# Small bias does not make the BDR asymmetry exact

Since 1970, the Brinkman-Dynes-Rowell (BDR) formula has been a standard way to extract barrier parameters from tunnel junctions. The bias $V_{\min}$ of the conductance minimum gives the difference between the barrier heights at the two electrodes, $\Delta=\tfrac32 S_0\,eV_{\min}$. Here $S_0=2d\sqrt{2m\phi}/\hbar$ is the tunnelling exponent for thickness $d$ and mean height $\phi$.

Because the formula is an expansion in bias, many expect it to become exact as the minimum approaches zero. The figure tests this for $\phi=2$ eV and the free-electron mass, against a full WKB current without reflection at the interfaces.

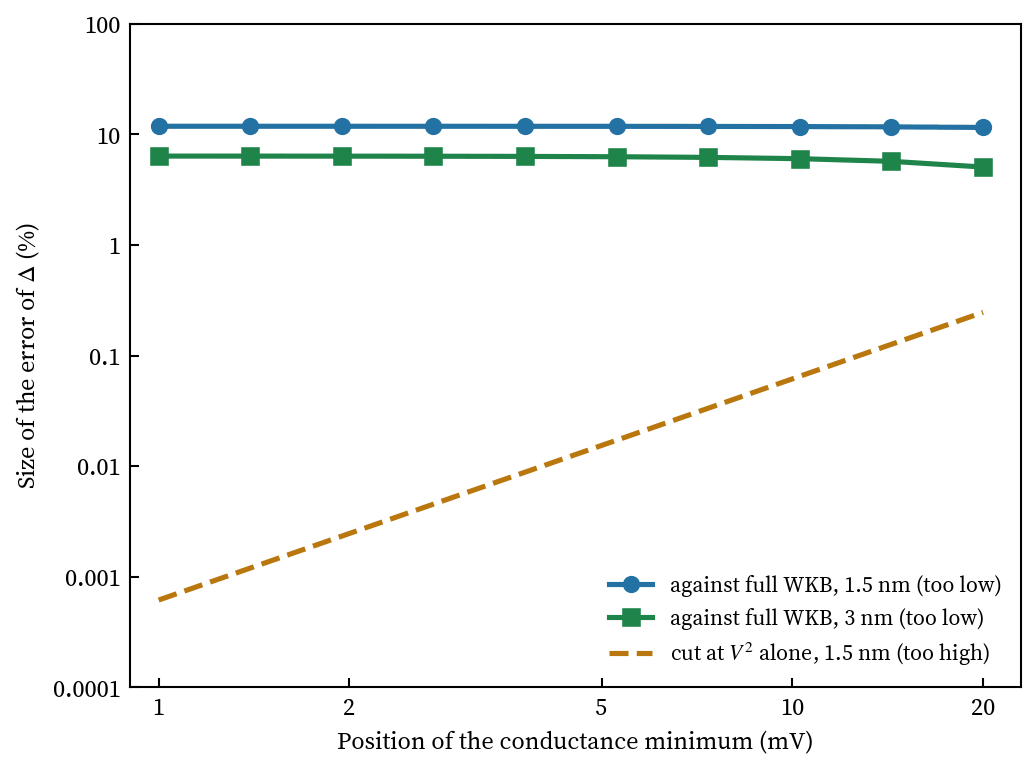

The dashed line behaves as expected. From 1 to 10 mV it climbs two decades, the mark of an error quadratic in bias. But this is only the cost of stopping at $V^2$. Follow the blue points to the left: the total error settles on a plateau.

That plateau comes from a second expansion, in $1/S_0$. BDR evaluates the effect of barrier tilt at the Fermi level, yet electrons also tunnel from below it, where the barrier is higher and the tilt matters less. They do so at any bias, however small. To first order the resulting shortfall in $\Delta$ is $3/S_0$: 14% at 1.5 nm ($S_0=21.7$) and 7% at 3 nm. Compare these with the left ends of the blue and green curves; both estimates come out slightly high.

Could truncation ever matter as much at 1.5 nm? Extended to the blue level, the dashed line arrives near 140 mV. BDR would then assign $\Delta\approx4.6$ eV, beyond the 4 eV at which one barrier height reaches zero.

So narrowing the fit window won't repair $\Delta$; a full WKB fit removes this particular error. Abrupt interfaces are a separate and larger concern: with electrode Fermi energies of 5 eV, a 20 mV minimum at 1.5 nm implies about 1.2 eV, where BDR gives 0.65 eV.